Activation energy and wafer emissivity from steam oxidation under pyrometer control

1. Unknowns and premises

I want three parameters of a rapid thermal oxidation of silicon in steam: the activation energy E and the prefactor B₀ of the parabolic coefficient, and the true emissivity ε of the wafer face that the pyrometer views. The parabolic coefficient B is defined by the growth law d² + Ad = B(t + τ), where d is the oxide thickness at time t, and A and τ are constants of an isothermal run. I assume a model wafer and a model pyrometer with the following properties.

(a) The coefficient obeys B = B₀ exp(−E/kT), with T the true absolute temperature and k Boltzmann's constant. E and B₀ are constants, and the steam pressure is the same in every run.

(b) The wafer is opaque and isothermal, and no oxide grows during heating or cooling. The viewed face is capped, so that its spectral emissivity ε does not change with time or temperature. It is the same on every wafer.

(c) The pyrometer detects a single wavelength λ, with photon energy hν = hc/λ. The wafer's radiation reaches it without loss, and no radiation from lamps or walls enters it. It is calibrated against a blackbody and converts its signal to an indicated temperature using an emissivity setting εₛ, which I can choose.

(d) The controller holds the indicated temperature at the set point Tₛ.

I use the abbreviations

x = hν/kT,  xₛ = hν/kTₛ,  n = E/hν,

so that premise (a) reads B = B₀ exp(−nx). By Planck's law the signal is proportional to ε/(exp(x) − 1). The Wien limit, for exp(−x) ≪ 1, replaces this by ε exp(−x). I work in that limit through section 7 and repeat the inversion with Planck's law in section 8.

2. The forward law

The pyrometer indicates Tₛ when its signal equals that of a surface of emissivity εₛ at temperature Tₛ. The controller therefore drives the wafer to the temperature at which

ε exp(−x) = εₛ exp(−xₛ).

Taking logarithms gives

x = xₛ + ln(ε/εₛ),  or  T = Tₛ/[1 + ln(ε/εₛ)/xₛ].  (1)

Let Bₛ = B₀ exp(−nxₛ) be the coefficient of a wafer that is truly at Tₛ. Inserting (1) into the Arrhenius law gives the factor by which the emissivity error multiplies the coefficient:

B/Bₛ = exp[−n(x − xₛ)] = (ε/εₛ)^(−E/hν).  (2)

A wafer whose emissivity exceeds the setting delivers the required signal at a lower temperature and oxidises more slowly. A wafer whose emissivity is below the setting runs hot and oxidises faster. The set point has dropped out of the factor, because the signal and the rate are both exponentials in 1/T.

3. What the runs can determine

Written out in the quantities I control, equation (2) is

ln B = (ln B₀ − n ln ε) + n ln εₛ − E/kTₛ.  (3)

At a fixed set point, ln B is a straight line in ln εₛ with slope n. Stepping the emissivity setting thus measures E without knowledge of ε. At a fixed setting, an Arrhenius plot against the indicated temperature is also straight and has the correct slope −E/k, whatever the emissivity error. Its straightness is therefore no evidence that the setting is right.

The parameters B₀ and ε enter (3) through the single combination B₀ε^(−n). If I multiply ε by any positive factor and B₀ by the nth power of that factor, every predicted B stays the same. In the Wien limit no choice of settings and set points can separate the two. To separate them I add a reference run in a furnace whose true temperature is Tₛ, read by a thermocouple. That run measures Bₛ directly.

4. The data

The readings below are made up for this exercise and rounded to three figures, as data would be. The pyrometer works at λ = 2.7 µm and the set point is Tₛ = 1250 K, so that hν = 0.4592 eV and xₛ = 4.263. Five runs differ in the emissivity setting.

Run 1:  εₛ = 0.50,  B = 54.2 nm²/s
Run 2:  εₛ = 0.60,  B = 71.2 nm²/s
Run 3:  εₛ = 0.70,  B = 95.7 nm²/s
Run 4:  εₛ = 0.80,  B = 116 nm²/s
Run 5:  εₛ = 0.90,  B = 145 nm²/s

The furnace reference gives Bₛ = 77.2 nm²/s.

Each of the six values of ln B has a standard error σ = 0.02, rounding included. The true furnace temperature has a standard error σ(T) = 2 K about Tₛ. These seven errors are independent and have zero mean. I take the settings εₛ to be free of error.

5. The inversion

For run i, I define uᵢ = ln εₛ and yᵢ = ln(B/Bₛ). Equation (2) becomes

yᵢ = n(uᵢ − ln ε).  (4)

Angle brackets denote the mean over the five runs. I put vᵢ = uᵢ − ⟨u⟩ and S = Σvᵢ², and note that Σvᵢ = 0. The runs have equal errors, and the reference shifts all yᵢ together, so I fit the line by unweighted least squares. Setting to zero the derivatives of Σ[yᵢ − n(uᵢ − ln ε)]² with respect to n and ln ε gives

n = Σvᵢyᵢ/S,  ln ε = ⟨u⟩ − ⟨y⟩/n.  (5)

The second relation says that ε is the setting at which the fitted line crosses y = 0, where the pyrometer-controlled wafer oxidises as fast as the furnace wafer. The remaining parameters follow from

E = n hν,  B₀ = Bₛ exp(nxₛ).  (6)

The data give ⟨u⟩ = −0.3778, ⟨y⟩ = 0.1635, S = 0.2157 and Σvᵢyᵢ = 0.3616. Hence

n = 1.676,  E = 0.770 eV,  ε = 0.622,  B₀ = 9.8 × 10⁴ nm²/s.

With these values I can compute the residual of each run, meaning the measured yᵢ minus the fitted one, and its true temperature from (1).

Run 1:  y = -0.354,  residual 0.011,  T = 1189 K
Run 2:  y = -0.081,  residual -0.022,  T = 1240 K
Run 3:  y = 0.215,  residual 0.016,  T = 1286 K
Run 4:  y = 0.407,  residual -0.016,  T = 1329 K
Run 5:  y = 0.630,  residual 0.010,  T = 1369 K

The sum of the squared residuals divided by σ² is χ² = 2.97. For five points and two fitted parameters its expectation is 3 and, for Gaussian errors, its standard deviation is √6. The value lies within one standard deviation of the expectation, so the scatter is consistent with the power law and the stated errors. The true temperatures span 180 K, although the indicated temperature was the same in all five runs.

The five measured coefficients are compared with the fitted power law B = Bₛ(εₛ/ε)ⁿ on logarithmic axes, at the fixed set point Tₛ = 1250 K and wavelength λ = 2.7 µm. The runs lie close to a straight line, whose slope n = 1.676 gives the activation energy without use of the reference. The line crosses the furnace value Bₛ = 77.2 nm²/s at the setting εₛ = ε = 0.622; at higher settings the wafer runs hot and oxidises faster than the furnace wafer.

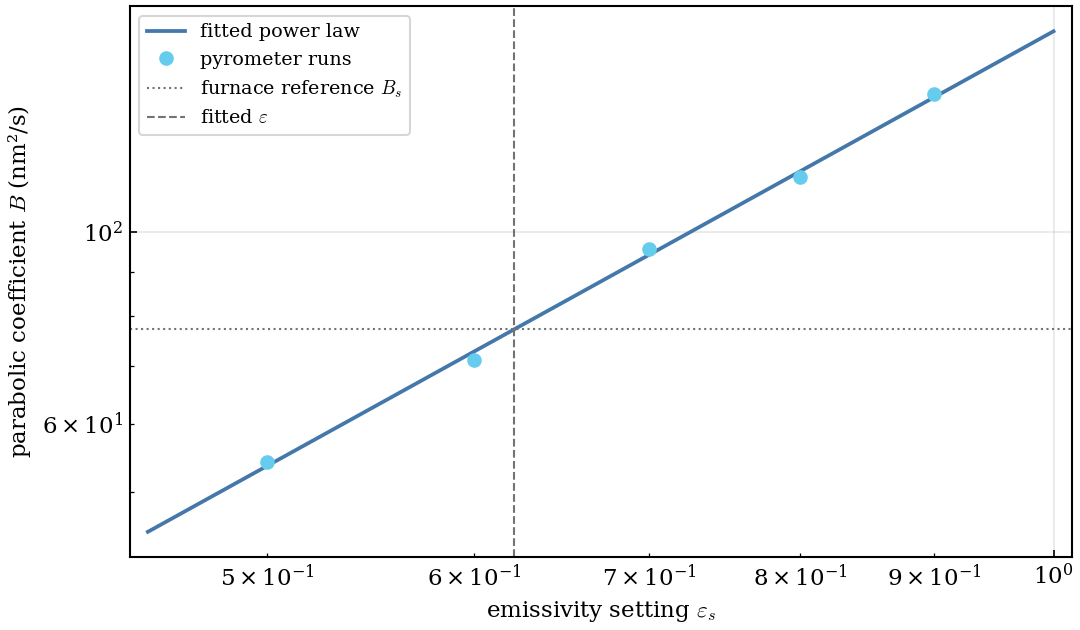

6. How the errors carry through

I write δ for an estimate minus the true value and keep terms of first order in the errors. Let ηᵢ be the error of ln B in run i, and ηᵣ that of the reference reading. If the furnace was in fact at Tₛ + δT, its ln B was raised by E δT/kTₛ² = nxₛ δT/Tₛ. The total error of ln Bₛ and its variance are then

ρ = ηᵣ + nxₛ δT/Tₛ,  σ(ρ)² = σ² + [nxₛ σ(T)/Tₛ]²,  (7)

which gives σ(ρ) = 0.023. Each yᵢ carries the error ηᵢ − ρ.

Slope. Because Σvᵢ = 0, the common error ρ cancels from the first of equations (5):

δn = Σvᵢηᵢ/S,  σ(n) = σ/√S,  σ(E) = hν σ/√S.  (8)

Numerically σ(n) = 0.043 and σ(E) = 0.020 eV. Neither the reference reading nor the thermocouple affects the activation energy.

Emissivity. Varying the second of equations (5) gives δ ln ε = −δ⟨y⟩/n + ⟨y⟩δn/n². I define D = ln ε − ⟨u⟩ = −⟨y⟩/n, the distance of the crossing from the centre of the settings; here D = -0.098. With δ⟨y⟩ = ⟨η⟩ − ρ,

δ ln ε = −(⟨η⟩ − ρ + D δn)/n.  (9)

The covariance of ⟨η⟩ and δn is σ²Σvᵢ/(5S) = 0, and ρ is independent of both. The three variances therefore add, and with (7) and (8),

σ(ln ε)² = σ²/(5n²) + D²σ²/(n²S) + σ²/n² + [xₛ σ(T)/Tₛ]².  (10)

The square roots of the four terms, in this order, are relative errors of ε:

Mean of the five runs:  0.53 %
Slope, acting over the distance D:  0.25 %
Reference reading:  1.2 %
Furnace temperature:  0.68 %

Their sum in quadrature is 1.5 %, so ε = 0.622 ± 0.009. The activation energy has cancelled from the last term, which is the emissivity change that mimics a temperature change δT in the signal.

The reference reading is the largest contribution. Repeating the five pyrometer runs m times divides the first two terms of (10) by m and leaves the other two, so the error cannot fall below 1.4 % by that route. One repetition of the reference reading, which halves the third term, already brings it to 1.2 %, below that bound.

Equation (9) also gives the covariance of the two fitted parameters:

cov(n, ln ε) = −Dσ(n)²/n.  (11)

The correlation coefficient is 0.17. It vanishes, together with the slope term of (10), if the geometric mean of the settings equals ε.

Prefactor. From (6), δ ln B₀ = ρ + xₛ δn, and so

σ(ln B₀)² = σ(ρ)² + xₛ²σ(n)².  (12)

This gives σ(ln B₀) = 0.19. The slope term is the larger one, because B₀ is an extrapolation from x = xₛ to x = 0.

Calibration. I can also relax premise (c) in two ways. If the signal is multiplied by a constant factor g after calibration, gε replaces ε in the signal balance. The fit then returns the correct n and the product gε, and entering that product as the setting still brings the wafer to Tₛ. If the wavelength I use in the analysis is off by δλ, while the blackbody calibration at Tₛ holds, equations (5) are unaffected, since they do not contain λ. Equation (6) then gives δE/E = −δλ/λ.

7. The rate error of a recipe

Suppose a recipe has been running at the same set point with the setting εₚ = 0.75, and let uₚ = ln εₚ. By (2) and (5), its coefficient is too large by the factor M, where

ln M = n(uₚ − ln ε) = ⟨y⟩ + n(uₚ − ⟨u⟩).

The second form contains the uncorrelated quantities ⟨y⟩ and n, so

σ(ln M)² = σ²/5 + σ(ρ)² + (uₚ − ⟨u⟩)²σ(n)².  (13)

I find M = 1.37 ± 0.03. By (1) the wafer runs 58 K above the set point. In the parabolic limit of the growth law, A ≪ d and τ ≪ t, the thickness is √(Bt), and the oxide is thicker than intended by the factor √M = 1.17.

If I now enter the fitted ε as the setting, the remaining standard error of ln(B/Bₛ) is nσ(ln ε), which corresponds to 2.5 % in B. To keep B within a fraction p of Bₛ, equation (2) requires

(1 + p)^(−1/n) ≤ ε/εₛ ≤ (1 − p)^(−1/n).  (14)

For p = 0.05 the ratio ε/εₛ has to lie between 0.971 and 1.031.

8. The inversion with Planck's law

Without the Wien limit, the signal balance is ε/(exp(x) − 1) = εₛ/(exp(xₛ) − 1). With r = ε/εₛ it gives exp(x) = 1 + r(exp(xₛ) − 1). Multiplying by q = exp(−xₛ) yields exp(x − xₛ) = q + (1 − q)r, and therefore

B/Bₛ = [q + (1 − q)r]^(−n).  (15)

This reduces to (2) as q → 0. For any q it equals 1 at r = 1, so the crossing still marks the true emissivity. The slope of ln B against ln εₛ at the crossing is now n(1 − q). A Wien analysis reads this slope as n and so underestimates E by about the fraction q, which here is 1.4 %. Dividing by 1 − q gives a first corrected value, E ≈ 0.781 eV.

To use the whole curve, I hold Bₛ at its measured value and write (15) as yᵢ = nwᵢ, with wᵢ = −ln[q + (1 − q)rᵢ] and rᵢ the ratio of a trial ε to the setting of run i. For each trial ε the least-squares exponent is n = Σyᵢwᵢ/Σwᵢ², and the remaining sum of squares is

Σyᵢ² − (Σyᵢwᵢ)²/Σwᵢ².

Minimising this over ε gives ε = 0.621, n = 1.702 and E = 0.782 eV, with χ² = 3.04. Compared with the Wien fit, the emissivity moves by less than a tenth of its standard error. The activation energy rises by 0.012 eV, which is 0.61 of the standard error in (8). This shift is a bias of the Wien formula, which repeating the runs would not reduce. With the Planck parameters, (15) gives the recipe's rate factor as 1.37, within one standard error of the Wien value.

Under premises (a) to (d), the data thus assign the model wafer an activation energy of 0.78 eV and an emissivity of 0.62, and the recipe's setting of 0.75 raises its parabolic coefficient by 37 %.